# Exponential autodoping tail from a trapped gas reservoir

$$C(x)=C_0\,e^{-x/L},\qquad \frac1L=\frac{K}{d}+\frac{1}{v\tau}.$$

I derive this for the dopant profile in an epitaxial layer grown over a buried layer. Before growth, the buried layer releases dopant into the gas next to the surface. I take the release to end at $t=0$, when growth starts, and I follow what happens to the trapped dopant.

## Conventions

- $x$ is the distance from the original surface into the new layer. The plane at $x$ forms at time $t=x/v$, with $v$ the constant growth rate.
- $n(t)$ is the number of dopant atoms per volume of gas in the reservoir, counted in whatever molecules carry them, and $n_0=n(0)$.
- $d$ is the effective height of the reservoir, so it holds $n\,d$ dopant atoms per unit wafer area. The reservoir stays attached to the moving surface.
- $C$ is the dopant concentration in the solid. $K=C/n$ is the dimensionless ratio of solid to gas concentration at the growing surface.
- $\tau$ is the mean time for an atom to escape to the main stream when no growth takes place. The main stream brings no dopant back.

## Route 1: flux balance on the reservoir

I count the atoms over one unit of wafer area. In a time $dt$ the solid gains a thickness $v\,dt$, which contains $vC\,dt=vKn\,dt$ dopant atoms. They come out of the reservoir. In the same time $(nd/\tau)\,dt$ atoms escape to the main stream. With no source left,

$$d\,\frac{dn}{dt}=-vKn-\frac{d}{\tau}\,n .$$

I divide by $d$:

$$\frac{dn}{dt}=-\left(\frac{vK}{d}+\frac1\tau\right)n .$$

The bracket is constant, so separating the variables and integrating from $0$ to $t$ gives

$$n(t)=n_0\exp\left[-\left(\frac{vK}{d}+\frac1\tau\right)t\right].$$

The plane at $x$ records the gas concentration at the moment it forms. I therefore set $t=x/v$ and multiply by $K$:

$$C(x)=K\,n(x/v)=Kn_0\exp\left[-\left(\frac{K}{d}+\frac{1}{v\tau}\right)x\right].$$

This is the stated profile, with $C_0=Kn_0$.

The factor $v$ cancels in the capture term and survives in the escape term. Capture is counted per thickness grown, while escape is counted per time elapsed.

## Route 2: the fate of one atom, slice by slice

Here I write no rate equation. I follow a single atom that is in the reservoir at $t=0$ and ask for the probability that it is still there when the layer has reached thickness $x$.

I cut $x$ into $m$ slices of thickness $\Delta=x/m$. Each takes a time $\Delta/v$ to grow. For each slice the atom faces two trials.

**Escape.** The residence time in the reservoir, without capture, is exponentially distributed with mean $\tau$. An atom present at the start of the slice has therefore not escaped by its end with probability $e^{-\Delta/(v\tau)}$.

**Partition.** An atom that has not escaped is shared at equilibrium between the gas and the new slice. Per unit area the gas has volume $d$ and the slice has volume $\Delta$. The concentrations stand in the ratio $1:K$, so the statistical weights are $d$ and $K\Delta$. The probabilities are

$$P_{\text{gas}}=\frac{d}{d+K\Delta},\qquad P_{\text{slice}}=\frac{K\Delta}{d+K\Delta}.$$

The slice is then buried, and an atom in it stays there.

After $m$ slices the atom is still in the gas with probability

$$S_m(x)=\left[\frac{e^{-\Delta/(v\tau)}}{1+K\Delta/d}\right]^m
=e^{-x/(v\tau)}\left(1+\frac{Kx}{md}\right)^{-m}.$$

As $m\to\infty$ at fixed $x$, the last factor tends to $e^{-Kx/d}$, so

$$S(x)=\exp\left[-\left(\frac{K}{d}+\frac1{v\tau}\right)x\right].$$

Now I need the concentration. The reservoir began with $n_0d$ atoms per area. The expected concentration in the next slice above $x$ is the expected number captured per area, divided by $\Delta$:

$$C=\frac{n_0d}{\Delta}\,S_m(x)\,e^{-\Delta/(v\tau)}\,\frac{K\Delta}{d+K\Delta}
=n_0d\,S_m(x)\,e^{-\Delta/(v\tau)}\,\frac{K}{d+K\Delta}.$$

As $\Delta\to0$ this becomes $C(x)=Kn_0\,S(x)$. The decay length and the prefactor both agree with Route 1.

## What each route assumes

Both routes share these premises:

- $K$, $d$, $\tau$ and $v$ stay constant during growth.
- The source is off from $t=0$, and the main stream returns no dopant.
- Buried atoms neither diffuse in the solid nor return to the gas.

**Route 1** also assumes:

- The reservoir is described by one concentration $n$, which is the concentration the surface meets.
- The surface follows $C=Kn$ at every instant.
- The escape flux is proportional to the present content, $nd/\tau$.
- The dopant is treated as a continuous density.

**Route 2** also assumes:

- The atoms behave independently, so that one atom's probabilities give the expected profile.
- Each thin slice reaches partition equilibrium with the whole reservoir before it is buried.
- The residence time is exponentially distributed, so an atom's chance of escape does not depend on how long it has waited.

The last premise can be isolated. Let $G(t)$ be a general continuous probability of not having escaped by time $t$, with $G(0)=1$. The escape factors of successive slices are then ratios of $G$ at successive times, and their product telescopes to $G(x/v)$. The profile becomes

$$C(x)=C_0\,G(x/v)\,e^{-Kx/d}.$$

With the other premises kept, an exponential tail thus requires an exponential $G$. Its mean $\tau$ fixes the escape rate as $1/\tau$.

## Where the dopant goes

Integrating the profile over all $x$ gives a captured dose $C_0L=Kn_0L$. Divided by the initial dose $n_0d$, this is the captured fraction

$$f=\frac{KL}{d}=\frac{Kv\tau}{d+Kv\tau}.$$

The escaped fraction is $1-f=L/(v\tau)$. Both terms in $1/L$ are positive, so $L$ is smaller than $d/K$ and smaller than $v\tau$. Differentiation gives

$$\frac{dL}{dv}=\frac{L^2}{v^2\tau}>0,$$

so faster growth lengthens the tail at fixed $K$, $d$ and $\tau$. It also raises the captured fraction.

Two growth rates separate the mechanisms. Since $v/L=vK/d+1/\tau$, decay lengths $L_1$ and $L_2$ at rates $v_1$ and $v_2$ give

$$\frac Kd=\frac{v_1/L_1-v_2/L_2}{v_1-v_2},\qquad
\frac1\tau=\frac{v_1}{L_1}-v_1\frac Kd,$$

provided $K$, $d$ and $\tau$ are the same in both runs.

## A model run at 1100 °C and 760 Torr

I take a model silicon epilayer with assumed parameters: $K$ = 40000, $d$ = 2 cm, $\tau$ = 30 s and $C_0$ = 10¹⁷ cm⁻³. The capture length $d/K$ is then 500 nm. The lengths below belong to this model.

The decay length $L$ follows the escape limit $v\tau$ at slow growth and levels off towards the capture length $d/K$ at fast growth. All three lengths are plotted against the growth rate $v$, with $K$ = 40000, $d$ = 2 cm and $\tau$ = 30 s held fixed. The two limits cross at $v$ = 16.7 nm/s, where $L$ is half of either.

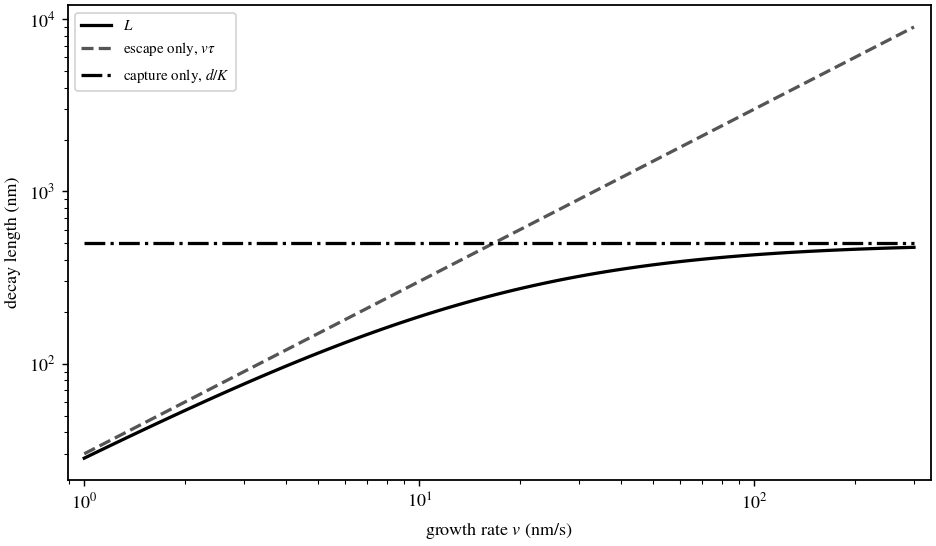

| $v$ (nm/s) | $v\tau$ (nm) | $L$ (nm) | captured fraction $f$ |
|---|---|---|---|
| 5 | 150 | 115 | 0.231 |
| 10 | 300 | 188 | 0.375 |
| 20 | 600 | 273 | 0.545 |

The temperature and pressure enter $L$ through the values of $K$, $d$ and $\tau$. They also convert the reservoir concentration into a gas fraction. For an ideal gas the total number density is $P/(k_BT)$, so the initial number of dopant atoms per gas molecule is

$$y_0=\frac{n_0k_BT}{P}=\frac{C_0k_BT}{KP}.$$

Here $n_0$ = 2.50 × 10¹² cm⁻³ and $y_0$ = 4.68 × 10⁻⁷.

For an assumed background doping $C_b$ = 10¹⁵ cm⁻³, the tail alone falls to $C_b$ at

$$x_b=L\ln\frac{C_0}{C_b}.$$

At $v$ = 10 nm/s this depth is 863 nm. The captured dose is $C_0L$ = 1.88 × 10¹² cm⁻², out of an initial reservoir dose $n_0d$ = 5.00 × 10¹² cm⁻².